SOLUTION KEY: EQUIVALENT TIME OF A ROUNDED SPIKE ANNEAL
The linearised Arrhenius exponent and its first correction

PROBLEM

A model of phosphorus diffusion in germanium is annealed by a flash-assisted spike with its peak at 650 °C. Near the peak, at time t = 0, the absolute temperature is

T(t) = Tp − a t²/2, with a > 0.

The diffusivity is D(T) = D₀ exp[−E/(kB T)], with constant D₀ and E. It depends on neither position nor concentration. The parabola holds for |t| ≤ t₁, where the temperature has dropped by Δ < Tp, so that t₁ = √(2Δ/a). The thermal budget B is counted over this window.

(a) Derive the leading budget and mark where the exponent is linearised.
(b) Drop the linearisation and derive the first correction.
(c) Bound what remains.
(d) Evaluate the correction for the spike.

Assumed model parameters: E = 2.5 eV, a = 4 × 10⁶ K/s², D(Tp) = 10⁻¹² cm²/s and Δ = 300 K.

SOLUTION

(a) Where the assumption enters

In one dimension the concentration C obeys ∂C/∂t = D(T(t)) ∂²C/∂x². With dB = D dt this becomes ∂C/∂B = ∂²C/∂x². For a given initial profile and boundary conditions of fixed concentration or zero flux, the anneal therefore acts through the single number

B = ∫ D(T(t)) dt, taken from −t₁ to t₁.

The equivalent time is teq = B/D(Tp), the time at constant Tp that gives the same budget.

Define λ = E/(kB Tp) and the temperature drop θ = Tp − T = a t²/2. Then

D(T)/D(Tp) = exp[−λ(Tp/T − 1)],

Tp/T − 1 = θ/(Tp − θ) = θ/Tp + (θ/Tp)² + …

The assumption enters here: the leading result keeps θ/Tp and discards every higher power. The exponent becomes −E a t²/(2 kB Tp²), a Gaussian in time. Extending the limits to ±∞ gives

t₀ = √[2π kB Tp²/(E a)], B₀ = D(Tp) t₀.

The sign of the error follows at once. For 0 < θ < Tp, θ/(Tp − θ) is larger than θ/Tp. The linearised exponent thus overestimates D at every instant of the window except the peak itself, and t₀ is larger than teq.

(b) The first correction

Keep the full exponent and use it as the variable of integration:

w = Tp/T − 1, hence θ = Tp w/(1 + w).

On the cooling side t = √(2Tp/a) √[w/(1 + w)], and differentiation gives

dt/dw = ½ √(2Tp/a) w^(−1/2) (1 + w)^(−3/2).

The heating side contributes equally, so

teq = √(2Tp/a) ∫ w^(−1/2) (1 + w)^(−3/2) e^(−λw) dw, from 0 to w₁,

with w₁ = Δ/(Tp − Δ). No power of θ has been discarded.

Since t₀ = √(2Tp/a) √(π/λ), the ratio R = teq/t₀ is

R = √(λ/π) ∫ w^(−1/2) (1 + w)^(−3/2) e^(−λw) dw, from 0 to w₁.

Expand the slowly varying factor about the peak, w = 0:

(1 + w)^(−3/2) = 1 − 3w/2 + 15w²/8 − …

With the upper limit moved to infinity, which part (c) justifies, the required integrals are

∫ w^(−1/2) e^(−λw) dw = √(π/λ),
∫ w^(1/2) e^(−λw) dw = √(π/λ)/(2λ),
∫ w^(3/2) e^(−λw) dw = 3√(π/λ)/(4λ²).

The first term returns t₀. The second multiplies it by −(3/2)·1/(2λ) = −3/(4λ). Therefore

B ≈ D(Tp) √[2π kB Tp²/(E a)] · [1 − 3 kB Tp/(4E)].

Check in the time variable: put s = t √(λa/Tp). Then θ/Tp = s²/(2λ), and the exponent is −s²/2 − s⁴/(4λ) to this order. The mean of s⁴ over a Gaussian of unit variance is 3, which again gives −3/(4λ).

(c) Bounds on the remainder

For w > 0 the second derivative of (1 + w)^(−3/2) is positive and the third is negative. Taylor's theorem with remainder then gives

1 − 3w/2 < (1 + w)^(−3/2) < 1 − 3w/2 + 15w²/8.

Moving the upper limit to infinity adds the part with w > w₁. There w^(−1/2)(1 + w)^(−3/2) is less than w₁^(−1/2), so the added part of R is less than

η = e^(−λw₁)/√(πλw₁).

Together,

1 − 3/(4λ) − η < R < 1 − 3/(4λ) + 45/(32λ²).

At fixed w₁, η falls exponentially with λ. Hence λ(1 − R) tends to 3/4 as λ grows, and −3/(4λ) is the first correction. The condition that diffusion is confined to the neighbourhood of the peak now has two measurable parts: a small 1/λ justifies the linear exponent, and a small η justifies the infinite limits.

(d) Size of the correction for the spike

The peak temperature is Tp = (650 + 273.15) K = 923.15 K, so

λ = 31.43, w₁ = 0.481, t₁ = 12.2 ms.

Leading equivalent time: t₀ = 6.793 ms
First correction, −3/(4λ): −2.39 %
Corrected equivalent time: 6.631 ms
Numerical integral with the full exponent: 6.640 ms

Leading budget: B₀ = 0.6793 nm²
Corrected budget: 0.6631 nm²

The bounds of part (c) place R between 0.97613 and 0.97756; numerical integration gives R = 0.97744. The bound on the cut-off tails is η = 3.9 × 10⁻⁸, which is smaller than the second-order term 45/(32λ²) = 0.0014. In this model the linearised exponent, and not the infinite limits, is therefore the main source of error in t₀.

The correction can also be stated as a temperature. At fixed a and E,

d ln B₀/dTp = (λ + 1)/Tp.

To first order, the leading formula reproduces the corrected budget if its peak temperature is lowered by

δT = 3Tp/[4λ(λ + 1)] = 0.68 K.

The relative correction 3kB Tp/(4E) contains neither a nor D(Tp). A sharper peak of the same height shortens t₀ as a^(−1/2) but leaves this percentage unchanged. A larger activation energy reduces it as 1/E.

The ratio R = teq/t₀ is plotted against the activation energy E, with Tp = 923.15 K and Δ = 300 K held fixed. The full exponent and the first correction both rise towards the linearised value 1 as E grows. The first correction lies slightly below the full result, and the gap between them narrows with increasing E.

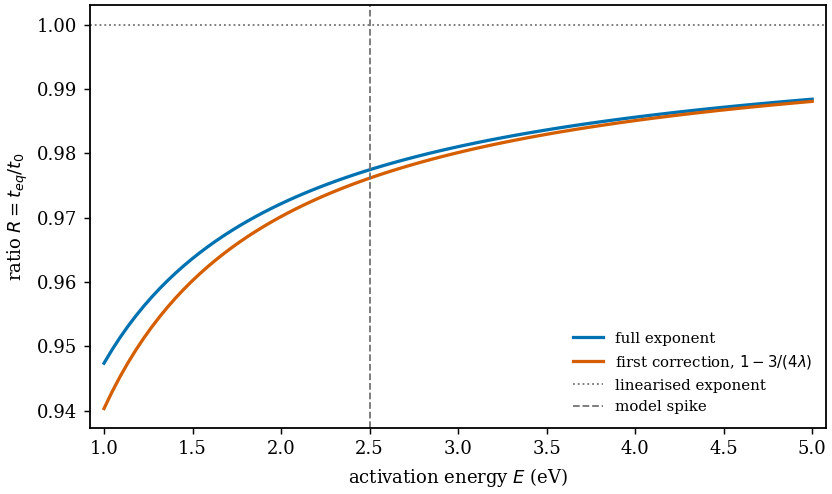

FINAL ANSWER

To first order in kB Tp/E, dropping the linearisation multiplies the leading budget by 1 − 3kB Tp/(4E). For the model spike this first correction is −2.39 %; the full exponent gives −2.26 %. The result rests on a parabolic peak, a single constant activation energy and a diffusivity independent of position and concentration; the percentage rests on the assumed E.